Appendix. The rate spectrum of a stretched exponential

Conventions. The exponent b satisfies 0 < b < 1, and the variable s of a Laplace transform is positive. The spectrum g_b(x), x > 0, is defined by

exp(−s^b) = ∫₀^∞ e^(−sx) g_b(x) dx.

Angle brackets denote a mean over a random variable, P a probability. Powers of positive numbers are positive, and θ = y d/dy. The integers k > l ≥ 1 give the rational exponents b = l/k. A vertical contour Re s = c runs upwards. I_ν and K_ν are the modified Bessel functions, and ₁F₁ is the confluent hypergeometric function.

Problem 1. A random sum behind the stretched exponential

Points u₁, u₂, … form a Poisson process of unit mean density on u > 0. Let

X = C Σ_i u_i^(−1/b), C = Γ(1−b)^(−1/b).

Show that X is finite and positive with probability one, and that ⟨e^(−sX)⟩ = exp(−s^b).

Solution. Keep first the points with u < L. Their number N has a Poisson law of mean L, and their positions are independent and uniform on (0, L). With f(u) = exp(−sC u^(−1/b)) the mean is

Σ_N e^(−L) (L^N/N!) [(1/L) ∫₀^L f du]^N = exp(−∫₀^L (1−f) du).

As L grows, the partial sums increase and the integral increases, so both sides converge monotonically. Hence ⟨e^(−sX)⟩ = e^(−J) with

J = ∫₀^∞ [1 − exp(−sC u^(−1/b))] du = (sC)^b ∫₀^∞ [1 − exp(−v^(−1/b))] dv,

where u = (sC)^b v. Integrate by parts. The boundary term v[1 − exp(−v^(−1/b))] vanishes at v = 0, and also at v → ∞ because 1/b > 1. The substitution q = v^(−1/b) in the remaining integral gives

(1/b) ∫₀^∞ v^(−1/b) exp(−v^(−1/b)) dv = ∫₀^∞ q^(−b) e^(−q) dq = Γ(1−b).

Therefore J = (sC)^b Γ(1−b) = s^b. The limit s → 0 of ⟨e^(−sX)⟩ is the probability that X is finite, and it equals 1. The limit s → ∞ is the probability that X = 0, and it equals 0. If X has a density, that density is g_b, and it is non-negative.

Problem 2. Inverse moments

Find ⟨X^(−p)⟩ for Re p > 0.

Solution. For each X > 0,

Γ(p) X^(−p) = ∫₀^∞ s^(p−1) e^(−sX) ds.

Take the mean. For real p the integrand is positive and the order of integration may be exchanged. For complex p the modulus of the integrand is the integrand for Re p, so the exchange holds there too. With q = s^b,

Γ(p) ⟨X^(−p)⟩ = ∫₀^∞ s^(p−1) exp(−s^b) ds = Γ(p/b)/b.

Since Γ(1+z) = zΓ(z), this becomes

⟨X^(−p)⟩ = Γ(1+p/b)/Γ(1+p).

The right side tends to 1 as p → 0, as the normalisation requires. At p = 1 it gives ⟨1/X⟩ = Γ(1+1/b), which is 6 for b = 1/3.

Problem 3. The Meijer G function

For positive y and non-negative parameters α_j, β_j define, with c > 0,

G^(k,0)_(l,k)(y | α₁…α_l; β₁…β_k) = (1/2πi) ∫_(Re s=c) [Π_j Γ(β_j+s) / Π_j Γ(α_j+s)] y^(−s) ds.

Express g_b for b = l/k through this function.

Solution. On the line Re p = c, Stirling's formula shows that Γ(1+p/b)/Γ(1+p) decays like exp[−π(1/b−1)|Im p|/2] times a power of |Im p|. As a function of Im p, the moment ⟨X^(−p)⟩ is the Fourier transform of the law of ln X weighted by X^(−c). Its integrability implies that X has a continuous density, and Fourier inversion gives

g_b(x) = (1/2πi) ∫_(Re p=c) [Γ(1+p/b)/Γ(1+p)] x^(p−1) dp. (A)

Put b = l/k and p = ls. The ratio of gamma functions equals (k/l) Γ(ks)/Γ(ls), and dp = l ds, so

g_b(x) = (k/x) (1/2πi) ∫ [Γ(ks)/Γ(ls)] x^(ls) ds.

Gauss's multiplication theorem states

Γ(ks) = (2π)^((1−k)/2) k^(ks−1/2) Π_(j=0…k−1) Γ(s+j/k).

Its use in numerator and denominator gives

Γ(ks)/Γ(ls) = (2π)^((l−k)/2) (l/k)^(1/2) (k^k/l^l)^s Π_(j=0…k−1) Γ(s+j/k) / Π_(j=0…l−1) Γ(s+j/l).

The factors raised to the power s combine to y^(−s) with y = l^l/(k^k x^l). The prefactor is k(l/k)^(1/2) = √(kl). Thus

g_(l/k)(x) = √(kl) / [(2π)^((k−l)/2) x] · G^(k,0)_(l,k)( l^l/(k^k x^l) | 0, 1/l, …, (l−1)/l; 0, 1/k, …, (k−1)/k ). (B)

Problem 4. The differential equation and two cases

Derive a linear differential equation of order k−1 for the function G in (B). Solve it for b = 1/2 and b = 2/3.

Solution. The factors Γ(s) from the two zero parameters cancel. Write G(y) = (1/2πi) ∫ Q(s) y^(−s) ds with

Q(s) = Π_(j=1…k−1) Γ(s+j/k) / Π_(j=1…l−1) Γ(s+j/l),

where an empty product equals 1. The exponential decay of Q permits differentiation under the integral. Since θy^(−s) = −s y^(−s), the operator Π_(j=1…k−1) (θ−j/k) multiplies the integrand by (−1)^(k−1) Π_j (s+j/k), which raises the argument of each gamma function in the numerator by 1.

Replace s+1 by s. The contour may return to Re s = c, because the poles lie at Re s < 0. A factor y appears, and the denominator becomes Π_j Γ(s−1+j/l). This equals the old denominator divided by Π_j (s−1+j/l). On y^(−s), the operator θ+1−j/l produces the factor −(s−1+j/l). Collecting the signs,

Π_(j=1…k−1) (θ−j/k) G = (−1)^(k−l) y Π_(j=1…l−1) (θ+1−j/l) G. (C)

Case b = 1/2. Equation (C) reads (θ−1/2)G = −yG, so G = A y^(1/2) e^(−y). Moving the contour to the left past s = −1/2, where Q = Γ(s+1/2) has residue 1, gives G ≈ y^(1/2) for small y, hence A = 1. With y = 1/(4x) and the prefactor 1/(√π x),

g_(1/2)(x) = exp(−1/(4x)) / (2√π x^(3/2)).

Case b = 2/3. Equation (C) reads

(θ−1/3)(θ−2/3)G = −y(θ+1/2)G.

A series y^(1/3) Σ c_n y^n requires n(n−1/3)c_n = −(n−1/6)c_(n−1), which is the series of ₁F₁(5/6; 2/3; −y). A series y^(2/3) Σ c_n y^n requires n(n+1/3)c_n = −(n+1/6)c_(n−1), which is that of ₁F₁(7/6; 4/3; −y). These two solutions span the solution space. Here Q(s) = Γ(s+1/3)Γ(s+2/3)/Γ(s+1/2). Its residues at s = −1/3 and s = −2/3 fix the coefficients, since a contour shifted past both poles but short of s = −4/3 leaves a remainder smaller than y^(2/3) as y → 0. Therefore

G = [Γ(1/3)/Γ(1/6)] y^(1/3) ₁F₁(5/6; 2/3; −y) + [Γ(−1/3)/Γ(−1/6)] y^(2/3) ₁F₁(7/6; 4/3; −y),

and g_(2/3)(x) = √(3/π) G/x at y = 4/(27x²). At x = 1 this gives g_(2/3) = 0.351.

Problem 5. The exponent 1/3

Reduce (B) for b = 1/3 to a Bessel function, and find the law of ζ = 2/(3√(3X)).

Solution. With l = 1 and k = 3, equation (C) is

(θ−1/3)(θ−2/3)G = yG.

Set G = y^(1/2) w(z) with z = 2√y. Moving θ past y^(1/2) adds 1/2 to it, so (θ+1/6)(θ−1/6)w = yw. Since θ = (z/2) d/dz and y = z²/4, multiplication by 4 gives

(z d/dz)² w = (z² + 1/9) w.

This is the modified Bessel equation of order 1/3, with independent solutions I_(1/3) and K_(1/3). The contour integral on Re s = c bounds |G| by a constant times y^(−c). The solution I_(1/3)(2√y) grows exponentially, so its coefficient vanishes and G = A y^(1/2) K_(1/3)(2√y).

For small y, the first pole, at s = −1/3, gives G ≈ Γ(1/3) y^(1/3). The small-argument form K_(1/3)(z) ≈ (1/2)Γ(1/3)(2/z)^(1/3) gives G ≈ (A/2)Γ(1/3) y^(1/3). Hence A = 2. The prefactor in (B) is √3/(2πx), and y = 1/(27x), so

g_(1/3)(x) = [1/(3π x^(3/2))] K_(1/3)( 2/(3√(3x)) ). (D)

For the law of ζ, write x = 4/(27ζ²). Then |dx/dζ| = 8/(27ζ³) and x^(−3/2) = (81√3/8) ζ³. Substitution in (D) shows that ζ has the density

h(ζ) = (√3/π) K_(1/3)(ζ), ζ > 0. (E)

Problem 6. The tail at large rates

Find the leading behaviour of g_b(x) as x → ∞ for 0 < b < 1.

Solution. In (A) move the contour to Re p = −c′ with b < c′ < 2b. The integrand is regular at p = 0, and the pole crossed is p = −b, where Γ(1+p/b) ≈ b/(p+b). The integral on the new line is bounded by a constant times x^(−1−c′). Thus

g_b(x) ≈ [b/Γ(1−b)] x^(−1−b), P(X > x) ≈ x^(−b)/Γ(1−b).

The second form follows by integration over the tail. Because b < 1, the mean ⟨X⟩ diverges, although the inverse moments of Problem 2 are finite.

Problem 7. Energy transfer on a silica surface

A flat silica surface carries excited donors and, around each of them, acceptors at random positions. Model the centres as points in one plane and the acceptors as a Poisson process of areal density n on an unbounded plane. An isolated donor decays at the rate 1/τ. An acceptor at distance r adds the transfer rate (1/τ)(R₀/r)⁶, with the same R₀ for every pair. Back transfer and transfer between donors are excluded. Find the decay law and the distribution of the total transfer rate W of a donor.

Solution. The variables u_i = πn r_i² form a Poisson process of unit density on u > 0, because πnr² is the mean number of acceptors within r. Since r_i⁻⁶ = (πn/u_i)³,

W = (1/τ)(πnR₀²)³ Σ_i u_i^(−3).

This is the sum of Problem 1 with 1/b = 3. Comparison of the factors gives W = X/T with

T = τ / [πnR₀² Γ(2/3)]³.

A donor with rate W remains excited with probability exp(−t/τ − Wt). The mean over donors is

S(t) = exp[−t/τ − (t/T)^(1/3)].

The exponent 1/3 is the dimension 2 of the surface divided by the power 6 of the transfer law. By (D), the density of transfer rates is

ρ(W) = T g_(1/3)(WT) = T/[3π (WT)^(3/2)] · K_(1/3)( 2/(3√(3WT)) ).

The spectrum that reproduces the stretched exponential is therefore the distribution of W over the donors of this model.

Problem 8. Numbers for the surface model

Take the assumed values R₀ = 4 nm, n = 2 × 10¹² cm⁻² and τ = 10 ns. Find T, the mean transfer time ⟨1/W⟩, the fraction F of excitations lost through the donor's own decay, and the fraction of donors with W > m/τ for m = 1, 30 and 1000.

Solution. The mean number of acceptors within R₀ is πnR₀² = 1.01. The formula of Problem 7 gives T = 3.96 ns. Problem 2 with p = 1 gives ⟨1/W⟩ = 6T = 23.8 ns.

The own decay takes the fraction (1/τ)/(1/τ+W) of the excitations of a donor with rate W. With A₀ = 4τ/(27T), the definition of ζ gives Wτ = A₀/ζ², and (E) yields

F = ⟨1/(1+Wτ)⟩ = (√3/π) ∫₀^∞ K_(1/3)(ζ) ζ²/(ζ²+A₀) dζ = 0.326.

The time integral (1/τ) ∫₀^∞ S(t) dt has the same value, since the mean and the integral over t may be exchanged for a positive integrand. The transferred fraction is 1−F = 0.674.

The condition W > m/τ means ζ < √(A₀/m), so

P(W > m/τ) = (√3/π) ∫₀^√(A₀/m) K_(1/3)(ζ) dζ.

The tail of Problem 6, with x = mT/τ, gives the estimate

P(W > m/τ) ≈ πnR₀² m^(−1/3) = πn r_m², r_m = R₀ m^(−1/6).

At r_m a single acceptor supplies the rate m/τ. The tail estimate thus equals the mean number of acceptors closer than r_m.

m | r_m in nm | P from the spectrum | πn r_m² | ratio P/(πn r_m²)
1 | 4 | 0.685 | 1.01 | 0.682
30 | 2.27 | 0.288 | 0.324 | 0.890
1000 | 1.26 | 0.0971 | 0.101 | 0.966

The ratio rises down the table and stays below 1 in all three rows. Its limit for m → ∞ is 1 by Problem 6: the fast end of the spectrum is set by donors with one close acceptor. The numbers follow from the assumed R₀, n and τ and belong to the model surface.

The two curves draw together as m grows. They show P(W > m/τ) from the spectrum and the tail estimate πn r_m² against m, with R₀ = 4 nm and n = 2 × 10¹² cm⁻² held fixed. Towards small m the fraction from the spectrum levels off at 1, while the estimate, a mean number of acceptors, continues to rise beyond 1.

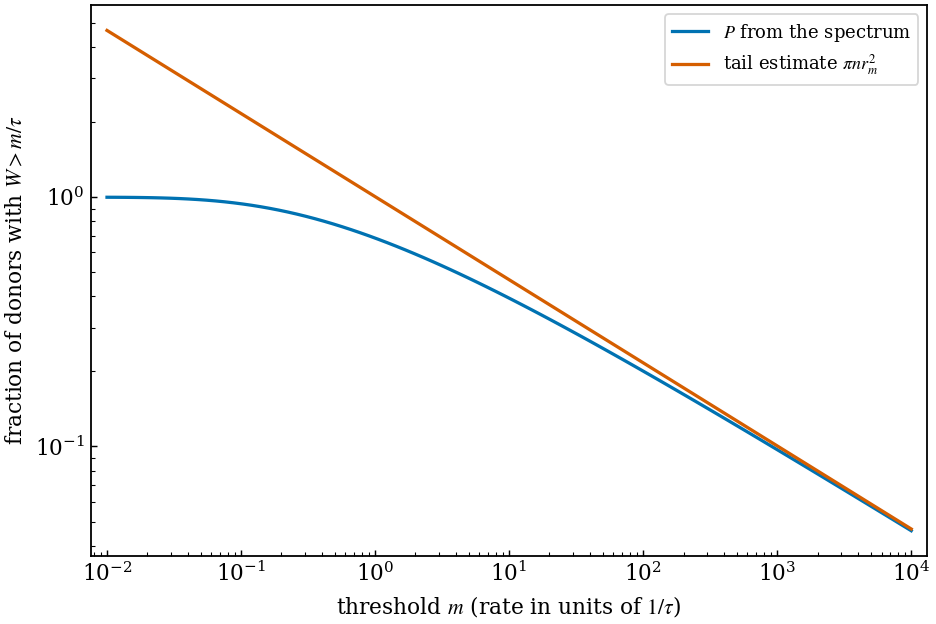

